# Bubble growth from the inertial to the thermal regime

A vapour bubble in superheated liquid has two tasks: it must push liquid outward, and it must draw in the heat that makes new vapour. The Mikic-Rohsenow-Griffith law joins the two limits in one formula. This guide derives it in six steps. At each **Predict** prompt, stop and write down your answer before reading on.

## Premises and conventions

The bubble is a sphere of radius $R(t)$ in unbounded liquid, with $R(0)=0$. A dot means $d/dt$. Far from the bubble the liquid has pressure $p_\infty$ and uniform temperature $T_\infty$. The saturation temperature at $p_\infty$ is $T_{sat}$, in kelvin, and the superheat is $\Delta T=T_\infty-T_{sat}>0$.

1. The liquid is incompressible and inviscid, and surface tension is left out.
2. The vapour has uniform pressure $p_v$ and temperature $T_v$, and is saturated. Its density $\rho_v$ is constant and $\rho_v\ll\rho_l$, where $\rho_l$ is the liquid density.
3. The latent heat $h_{fg}$, the liquid's specific heat $c_l$ and its conductivity $k_l$ are constant. The diffusivity is $\alpha_l=k_l/(\rho_l c_l)$.
4. All heat conducted to the interface evaporates liquid.
5. The temperature changes within a liquid layer much thinner than $R$.
6. The saturation curve is replaced by its tangent at $T_{sat}$.

Two further premises, called closures, enter in steps 2 and 4. They turn a problem with memory into one that depends on the current state.

The results will be written with

$$Ja=\frac{\rho_l c_l\Delta T}{\rho_v h_{fg}},\qquad A^2=\frac23\,\frac{\rho_v h_{fg}\Delta T}{\rho_l T_{sat}},\qquad B^2=\frac{12}{\pi}Ja^2\alpha_l .$$

Here $A$ is a speed, and $B^2$ has the unit of a diffusivity.

## Step 1: the work that moves the liquid

Since $\rho_v\ll\rho_l$, the liquid at the interface moves with speed $\dot R$. Incompressibility makes the volume flow through every concentric sphere equal, so the liquid speed at radius $r$ is

$$u(r,t)=\frac{R^2\dot R}{r^2}.$$

The kinetic energy of the liquid is therefore

$$K=\int_R^\infty\frac{\rho_l}{2}u^2\,4\pi r^2\,dr
=2\pi\rho_l R^4\dot R^2\int_R^\infty\frac{dr}{r^2}
=2\pi\rho_l R^3\dot R^2 .$$

The vapour does work at the rate $4\pi R^2\dot R\,p_v$. The same volume is displaced far away against $p_\infty$. The net power is thus $4\pi R^2\dot R(p_v-p_\infty)$, and without viscosity all of it goes into $K$.

**Predict.** Differentiate $K$ and divide by $4\pi\rho_l R^2\dot R$. Which two terms appear?

The derivative is $\dot K=2\pi\rho_l(3R^2\dot R^3+2R^3\dot R\ddot R)$, so

$$R\ddot R+\frac32\dot R^2=\frac{p_v-p_\infty}{\rho_l}.$$

This is the Rayleigh equation.

## Step 2: from pressure to vapour temperature

The Clapeyron relation with $\rho_v\ll\rho_l$ gives the slope $dp/dT=\rho_v h_{fg}/T$ of the saturation curve. By premise 6,

$$p_v-p_\infty=\frac{\rho_v h_{fg}}{T_{sat}}(T_v-T_{sat}).$$

If $p_v$ is constant, $R$ proportional to $t$ solves the Rayleigh equation, because then $\ddot R=0$. The **first closure** keeps this relation between speed and pressure while $p_v$ changes: the term $R\ddot R$ is dropped. Then

$$\dot R^2=\frac23\,\frac{p_v-p_\infty}{\rho_l}
=\frac23\,\frac{\rho_v h_{fg}}{\rho_l T_{sat}}(T_v-T_{sat}),$$

or, with the definition of $A$,

$$\frac{\dot R^2}{A^2}=\frac{T_v-T_{sat}}{\Delta T}.\tag{1}$$

**Predict.** What growth law follows if the vapour stays as hot as the distant liquid?

Then $T_v=T_\infty$, the right side is 1, and $R=At$. This is the inertial limit.

## Step 3: heat conduction in a stretching layer

The liquid near the interface moves outward and spreads over a growing sphere. Its temperature $T(r,t)$ obeys

$$\frac{\partial T}{\partial t}+u\frac{\partial T}{\partial r}
=\frac{\alpha_l}{r^2}\frac{\partial}{\partial r}\left(r^2\frac{\partial T}{\partial r}\right).$$

Replace $r$ by a coordinate that counts the liquid volume outside the bubble, divided by $4\pi$:

$$m=\frac{r^3-R^3}{3}.$$

This coordinate moves with the liquid, since

$$\frac{\partial m}{\partial t}+u\frac{\partial m}{\partial r}
=-R^2\dot R+\frac{R^2\dot R}{r^2}\,r^2=0 .$$

The left side of the heat equation therefore becomes the time derivative at fixed $m$. On the right, $\partial/\partial r=r^2\,\partial/\partial m$. Together,

$$\left(\frac{\partial T}{\partial t}\right)_m=\alpha_l\frac{\partial}{\partial m}\left(r^4\frac{\partial T}{\partial m}\right).$$

In the thin layer of premise 5, $r^4$ may be replaced by $R^4(t)$.

**Predict.** Which new time variable removes the factor $R^4$?

It is

$$\tau=\int_0^t R^4(t')\,dt',\qquad\text{which gives}\qquad
\frac{\partial T}{\partial\tau}=\alpha_l\frac{\partial^2T}{\partial m^2}.$$

This is conduction in a half-space. For a constant interface temperature $T_v$ and initial temperature $T_\infty$, the solution is

$$T=T_v+(T_\infty-T_v)\,\mathrm{erf}\!\left(\frac{m}{2\sqrt{\alpha_l\tau}}\right).$$

Its slope at $m=0$ is $(T_\infty-T_v)/\sqrt{\pi\alpha_l\tau}$. Returning to $r$ multiplies the slope by $R^2$:

$$\left.\frac{\partial T}{\partial r}\right|_{R}=\frac{R^2}{\sqrt{\pi\alpha_l\tau}}\,(T_\infty-T_v).$$

## Step 4: the thermal growth rate

The slope depends on the history of $R$ through $\tau$. Take a power law $R=bt^n$ with constants $b>0$ and $n>0$. Then $\tau=b^4t^{4n+1}/(4n+1)$, and

$$\frac{R^2}{\sqrt\tau}=\sqrt{\frac{4n+1}{t}} .$$

The prefactor $b$ has cancelled.

**Predict.** When heat supply controls growth, which $n$ is consistent with this slope?

By premises 2 and 4, the heat flux equals the latent heat taken up per area and time:

$$k_l\left.\frac{\partial T}{\partial r}\right|_R=\rho_v h_{fg}\dot R .$$

With a constant temperature difference, the left side varies as $t^{-1/2}$. The right side varies as $t^{n-1}$. Hence $n=\tfrac12$, and $4n+1=3$. Stretching has raised the slope by the factor $\sqrt3$ over that of a fixed plane layer.

The **second closure** uses this slope at every time, with the current value of $T_v$:

$$\left.\frac{\partial T}{\partial r}\right|_R=\sqrt{\frac{3}{\pi\alpha_l t}}\,(T_\infty-T_v).$$

Insert it into the heat balance and use $k_l=\alpha_l\rho_lc_l$:

$$\dot R=\frac{\alpha_l\rho_lc_l}{\rho_vh_{fg}}\sqrt{\frac{3}{\pi\alpha_l t}}\,(T_\infty-T_v)
=Ja\sqrt{\frac{3\alpha_l}{\pi t}}\;\frac{T_\infty-T_v}{\Delta T}.$$

Since $B/2=Ja\sqrt{3\alpha_l/\pi}$, this reads

$$\frac{2\sqrt t\,\dot R}{B}=\frac{T_\infty-T_v}{\Delta T}.\tag{2}$$

If the vapour has cooled to $T_{sat}$, the right side is 1. A bubble that grows in this way from $R(0)=0$ has $R=B\sqrt t$, the thermal limit.

## Step 5: joining the two demands

Equation (1) gives the share of the superheat spent on pushing liquid. Equation (2) gives the share spent on conducting heat.

**Predict.** What is the sum of the two right sides?

The unknown $T_v$ cancels, because $(T_v-T_{sat})+(T_\infty-T_v)=\Delta T$. Therefore

$$\frac{\dot R^2}{A^2}+\frac{2\sqrt t\,\dot R}{B}=1 .$$

Introduce the scaled radius and time

$$R^+=\frac{RA}{B^2},\qquad t^+=\frac{tA^2}{B^2}.$$

The scaled speed is

$$v=\frac{dR^+}{dt^+}=\frac{A/B^2}{A^2/B^2}\,\dot R=\frac{\dot R}{A}.$$

Also $\sqrt t=(B/A)\sqrt{t^+}$, so the second term becomes $2\sqrt{t^+}\,v$. All properties have disappeared from the equation:

$$v^2+2\sqrt{t^+}\,v-1=0 .$$

The product of the two roots is $-1$, so one root is positive and the other negative. A growing bubble takes the positive one:

$$\frac{dR^+}{dt^+}=\sqrt{t^++1}-\sqrt{t^+}.$$

## Step 6: integration

**Predict.** The integral of $\sqrt{s+1}$ is $\tfrac23(s+1)^{3/2}$. What must be subtracted so that the radius starts at zero?

With $R^+(0)=0$,

$$R^+=\int_0^{t^+}\left(\sqrt{s+1}-\sqrt s\right)ds
=\frac23\left[(s+1)^{3/2}-s^{3/2}\right]_0^{t^+}.$$

The lower limit contributes $-\tfrac23$, and the growth law is

$$\boxed{R^+=\frac23\left[(t^++1)^{3/2}-(t^+)^{3/2}-1\right]}$$

## Reading the law

**Early growth.** For $t^+\ll1$, expand $(1+t^+)^{3/2}=1+\tfrac32t^++\dots$ to get

$$R^+=t^+-\frac23(t^+)^{3/2}+\dots$$

The leading term is $R=At$.

**Late growth.** For $t^+\gg1$, expand $(t^++1)^{3/2}=(t^+)^{3/2}+\tfrac32(t^+)^{1/2}+\dots$ to get

$$R^+=\sqrt{t^+}-\frac23+\dots$$

The leading term is $R=B\sqrt t$. The bubble's lag behind the thermal law tends to $\tfrac23B^2/A$.

**Predict.** Can the joined law ever exceed either limiting law?

In $v^2+2\sqrt{t^+}\,v=1$ both terms are positive for $t^+>0$. Each is then less than 1, so $v<1$ and $v<1/(2\sqrt{t^+})$. Integration from zero gives $R<At$ and $R<B\sqrt t$ at every $t>0$.

The scaled radius $R^+$ is plotted against the scaled time $t^+$ for the joined law and its two limits, which read $R^+=t^+$ and $R^+=\sqrt{t^+}$ in these variables. The joined curve stays below both lines, following the inertial one early and approaching the thermal one late. The limits cross at $t^+=1$, where the joined radius is only 0.552 times the value they share.

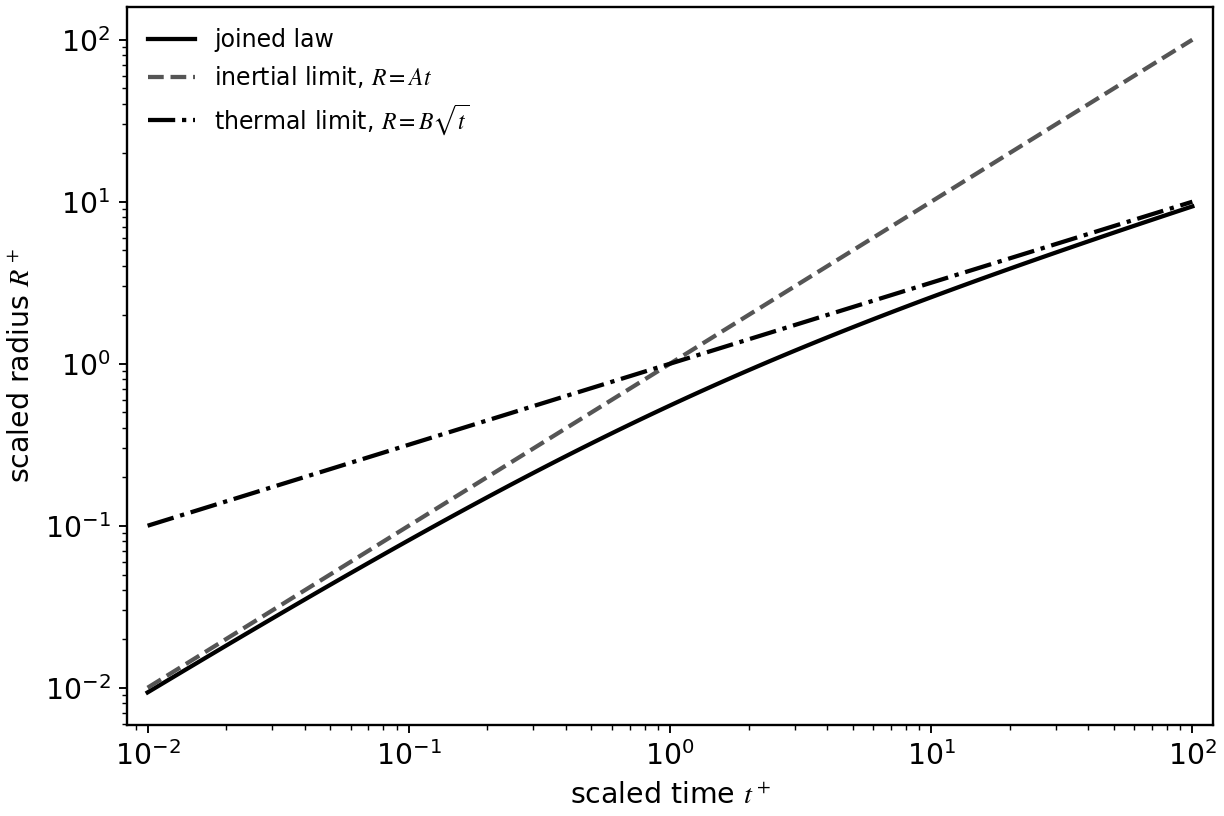

**Do the closures respect the limits?** Early, $R=At$ has $\ddot R=0$, so the first closure drops nothing at leading order. The second gives a temperature drop $T_\infty-T_v\approx2\sqrt{t^+}\,\Delta T$, which vanishes as $t^+\to0$. A different constant coefficient in the conduction law would change the factor 2, but not this limit.

Late, put $R=B\sqrt t$ into the full Rayleigh equation. Its left side is $B^2/(8t)$, and the vapour's remaining superheat is

$$\frac{T_v-T_{sat}}{\Delta T}=\frac{2}{3A^2}\,\frac{B^2}{8t}=\frac{1}{12\,t^+}.$$

The first closure gives $v^2\approx1/(4t^+)$ instead. The coefficients differ, but both expressions vanish as $t^+\to\infty$. The driving difference then tends to $\Delta T$, and the exponent $n=\tfrac12$ used in the second closure is recovered. Between the limits, the law rests on the two closures.

**When is the layer thin?** Define its thickness as the temperature difference divided by the slope: $\delta=\sqrt{\pi\alpha_lt/3}$. In the thermal limit

$$\frac{\delta}{R}=\frac{\sqrt{\pi\alpha_l/3}}{B}=\frac{\pi}{6\,Ja},$$

so premise 5 requires $Ja\gg\pi/6$ there.

## Numerical illustration: a bubble near a pulsed microheater

Consider a water-filled cooling cell at 1 atm. The calculation represents the water by a model liquid with the assumed properties below, so its results belong to the model.

| Assumed property | Value |
|---|---|
| $T_{sat}$ | 373 K |
| $\rho_l$ | 960 kg/m³ |
| $\rho_v$ | 0.6 kg/m³ |
| $h_{fg}$ | 2.2 × 10⁶ J/kg |
| $c_l$ | 4200 J/(kg K) |
| $k_l$ | 0.7 W/(m K) |

A long heater pulse is taken to have left the liquid uniformly superheated by 10 K. A short trigger pulse then starts a bubble at $t=0$ and supplies no further heat. The bubble grows clear of the heater surface, and the liquid around it is treated as unbounded. We seek its radius at $t=$ 2 × 10⁻⁵ s.

**Predict.** Will the inertial law, the thermal law or neither give the radius? Compare $t$ with $B^2/A^2$ first.

The groups are:

- $\alpha_l=$ 1.74 × 10⁻⁷ m²/s and $Ja=$ 30.5
- $A=$ 4.96 m/s and $B^2=$ 6.19 × 10⁻⁴ m²/s
- time scale $B^2/A^2=$ 2.52 × 10⁻⁵ s
- length scale $B^2/A=$ 0.125 mm

Thus $t^+=$ 0.794, and the growth law gives $R^+=$ 0.464. Multiplication by the length scale yields

**$R=$ 0.0579 mm.**

The inertial law alone would give $At=$ 0.0991 mm, and the thermal law alone $B\sqrt t=$ 0.111 mm. Both exceed the joined result, as the inequalities require.

The scaled speed is $v=$ 0.448, so the interface moves at 2.22 m/s. By equation (1), the vapour is still 2.01 K above $T_{sat}$. The remaining 7.99 K of superheat drives conduction through a layer of thickness $\delta=$ 0.00191 mm. This is less than one twentieth of the radius, in keeping with premise 5.